# Microreversibility and detailed balance of cross sections

## Statement

A projectile and a target collide nonrelativistically with reduced mass $m$. The Hamiltonian $H=H_0+V$ is time independent, and $V$ is short ranged, so that a unitary scattering operator $S$ exists. The antiunitary time reversal $\mathcal T$ commutes with $H_0$ and $V$.

A channel $a$ is an internal level of the pair, with relative momentum $p_a$ and $g_a$ degenerate states (spins included) whose span is invariant under $\mathcal T$. Cross sections are averaged over initial states and incident directions and summed over final ones.

**Microreversibility.** For free states $\alpha$ and $\beta$,

$$\langle\beta|S|\alpha\rangle=\langle\mathcal T\alpha|S|\mathcal T\beta\rangle. \tag{1}$$

**Detailed balance.** For two distinct open channels at equal total energy,

$$g_a p_a^2\,\sigma_{a\to b}=g_b p_b^2\,\sigma_{b\to a}. \tag{2}$$

**Thermal rates.** Let level $u$ lie $\Delta$ above level $l$, with equal populations of the states within each level. For Maxwellian relative motion at $\theta=k_BT$, the excitation and relaxation rate coefficients obey

$$\frac{k_\uparrow}{k_\downarrow}=\frac{g_u}{g_l}\,e^{-\Delta/\theta}. \tag{3}$$

## Proof

Write $S=\Omega_-^\dagger\Omega_+$ with the Møller operators $\Omega_\pm=\lim_{t\to\mp\infty}e^{iHt/\hbar}e^{-iH_0t/\hbar}$. Since $\mathcal T$ reverses the sign of $i$, it interchanges $\Omega_+$ and $\Omega_-$, so $\mathcal TS=S^\dagger\mathcal T$. Antiunitarity gives

$$\langle\beta|S\alpha\rangle=\langle\mathcal TS\alpha|\mathcal T\beta\rangle=\langle S^\dagger\mathcal T\alpha|\mathcal T\beta\rangle,$$

which is (1).

Normalise the free states to delta functions of energy and direction $\mathbf n$, and label internal states by $\mu$ and $\nu$. With the energy delta function removed from $S$, the inelastic differential cross section is $(2\pi\hbar/p_a)^2|S_{b\nu,a\mu}(\mathbf n',\mathbf n)|^2$. Summing, and averaging with weight $1/(4\pi g_a)$, gives

$$\sigma_{a\to b}=\frac{\pi\hbar^2}{g_ap_a^2}W_{ba},\qquad W_{ba}=\sum_{\mu,\nu}\iint|S_{b\nu,a\mu}(\mathbf n',\mathbf n)|^2\,d^2n\,d^2n'.$$

Time reversal inverts both directions and carries each internal basis into another orthonormal basis of the same level. Neither change affects the sums and integrals, so (1) gives $W_{ba}=W_{ab}$, and (2) follows.

For a kinetic energy $\varepsilon$ in the upper channel, $p^2=2m\varepsilon$, and (2) reads

$$g_l\,(\varepsilon+\Delta)\,\sigma_\uparrow(\varepsilon+\Delta)=g_u\,\varepsilon\,\sigma_\downarrow(\varepsilon). \tag{4}$$

The Maxwell average of speed times cross section is

$$k(\theta)=\frac{\bar v(\theta)}{\theta^2}\int_0^\infty E\,\sigma(E)\,e^{-E/\theta}\,dE,\qquad \bar v(\theta)=\sqrt{\frac{8\theta}{\pi m}}. \tag{5}$$

For excitation the integrand vanishes below $E=\Delta$. Substituting $E=\varepsilon+\Delta$ and using (4) yields (3).

## Inverse problem: relaxation from excitation data

The cross section for $e+\mathrm N_2(v=1)\to e+\mathrm N_2(v=0)$ is sought at $\varepsilon_*$ = 1 eV. The molecule is modelled as infinitely heavy and nonrotating, with two vibrational levels of equal weight, so $m=m_e$ and $g_u=g_l$. The relaxation cross section is assumed to follow, at all energies,

$$\sigma_\downarrow(\varepsilon)=\sigma_*\,(\varepsilon/\varepsilon_*)^s,\qquad s>-2.$$

The unknowns are $\Delta$, $s$ and $\sigma_*$, and the inferred values belong to this model.

The following excitation rate coefficients are made for the exercise. They have independent relative standard errors $\eta$ = 2 %. The electron temperatures, each twice the preceding one, are taken as free of error.

| $i$ | $\theta_i$ (eV) | $k_i=k_\uparrow(\theta_i)$ (cm³/s) |
|---|---|---|
| 1 | 0.1 | 1.15 × 10⁻¹³ |
| 2 | 0.2 | 1.41 × 10⁻¹² |
| 3 | 0.4 | 8.30 × 10⁻¹² |

### Solution

The parameters follow from

$$\Delta=\theta_3\ln\frac{k_2^2}{k_1k_3},\qquad s=\log_2\frac{k_1k_3^2}{k_2^3}-\frac12,$$

$$\sigma_\downarrow(\varepsilon)=\frac{k_2^2}{k_1\,\bar v(\theta_3)\,\Gamma(s+2)}\left(\frac{\varepsilon}{\theta_3}\right)^s. \tag{6}$$

To prove this, insert the power law in (5):

$$k_\downarrow(\theta)=\bar v(\theta)\,\Gamma(s+2)\,\sigma_*\,(\theta/\varepsilon_*)^s\propto\theta^{s+1/2}.$$

With $K=k_\downarrow(\theta_3)$, $r=2^{s+1/2}$ and $x=e^{-\Delta/\theta_3}$, equation (3) gives

$$k_1=Kx^4/r^2,\qquad k_2=Kx^2/r,\qquad k_3=Kx.$$

Hence $k_2^2/k_1=K$, $k_2^2/(k_1k_3)=1/x$ and $k_1k_3^2/k_2^3=r$, which are the three stated formulas.

### Propagation of errors

Let $\delta_i=\delta k_i/k_i$. To first order,

$$\delta\Delta=\theta_3(-\delta_1+2\delta_2-\delta_3),\qquad \delta s=\frac{\delta_1-3\delta_2+2\delta_3}{\ln2}.$$

The logarithm of (6) varies by $2\delta_2-\delta_1-[\psi(s+2)+\ln(\theta_3/\varepsilon)]\,\delta s$, where $\psi=\Gamma'/\Gamma$. Therefore

$$\delta\ln\sigma_\downarrow=-(1+q)\,\delta_1+(2+3q)\,\delta_2-2q\,\delta_3,\qquad q=\frac{\psi(s+2)+\ln(\theta_3/\varepsilon)}{\ln2}.$$

Independent errors add in quadrature, giving the standard errors

$$u_\Delta=\sqrt6\,\theta_3\eta,\qquad u_s=\frac{\sqrt{14}}{\ln2}\,\eta,\qquad u_{\ln\sigma}=\eta\sqrt{5+14q+14q^2}.$$

### Inferred values

| Quantity | Value | Standard error |
|---|---|---|
| $\Delta$ | 0.293 eV | 0.020 eV |
| $s$ | 1.00 | 0.11 |
| $\sigma_*$ | 5.1 × 10⁻¹⁹ cm² | 4.5 % |

In the fitted model an electron of 1 eV that relaxes the molecule leaves with 1.29 eV. By (4), the excitation cross section at that energy is 3.9 × 10⁻¹⁹ cm².

The inferred relaxation cross section is compared in the figure with the excitation cross section that (4) assigns to it, both against the incident kinetic energy $E$, for $g_u=g_l$ and the fitted $s$ = 1.00. Relaxation has no threshold, whereas excitation sets in at $\Delta$ = 0.293 eV and stays below it. Detailed balance pairs points that lie $\Delta$ apart, such as $\sigma_\downarrow$ at $\varepsilon_*$ and $\sigma_\uparrow$ at $\varepsilon_*+\Delta$, the latter being smaller by the factor $\varepsilon_*/(\varepsilon_*+\Delta)$ = 0.77.

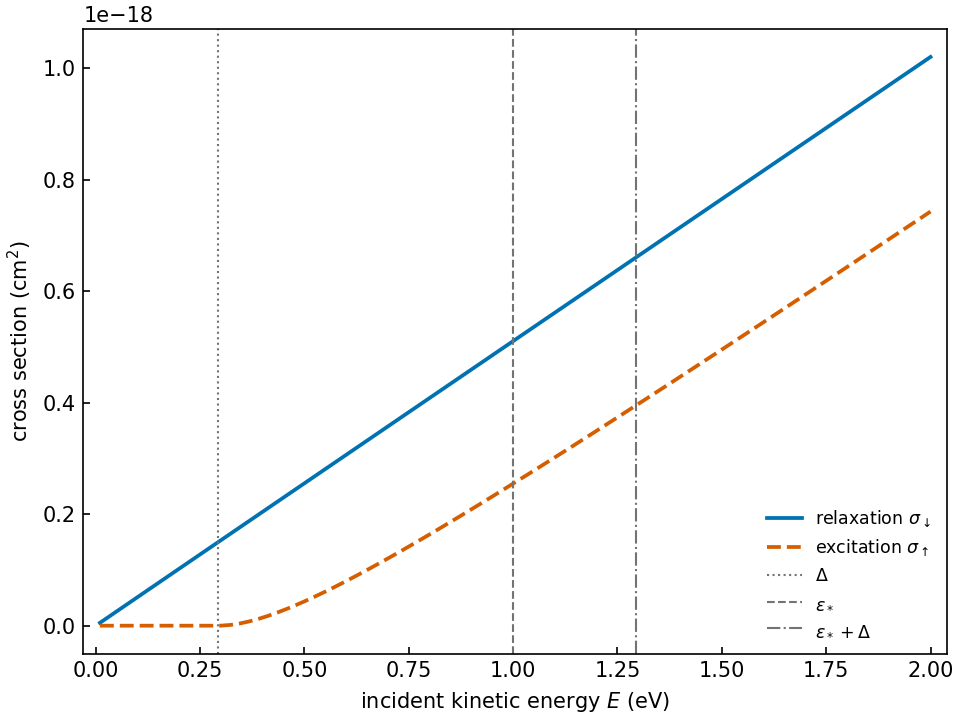

The scalar product of the coefficients in $\delta\Delta$ and $\delta s$ gives the correlation $-9/\sqrt{6\cdot14}$ = −0.98, so a larger fitted gap goes with a smaller exponent. The relative error of $\sigma_\downarrow$ is least at $q=-1/2$, that is at $\varepsilon=\sqrt2\,\theta_3e^{\psi(s+2)}$ = 1.4 eV, where it equals $\eta\sqrt{3/2}$ = 2.4 %.

A calibration factor common to all three rates cancels in $\Delta$ and $s$ and multiplies $\sigma_*$ by that same factor.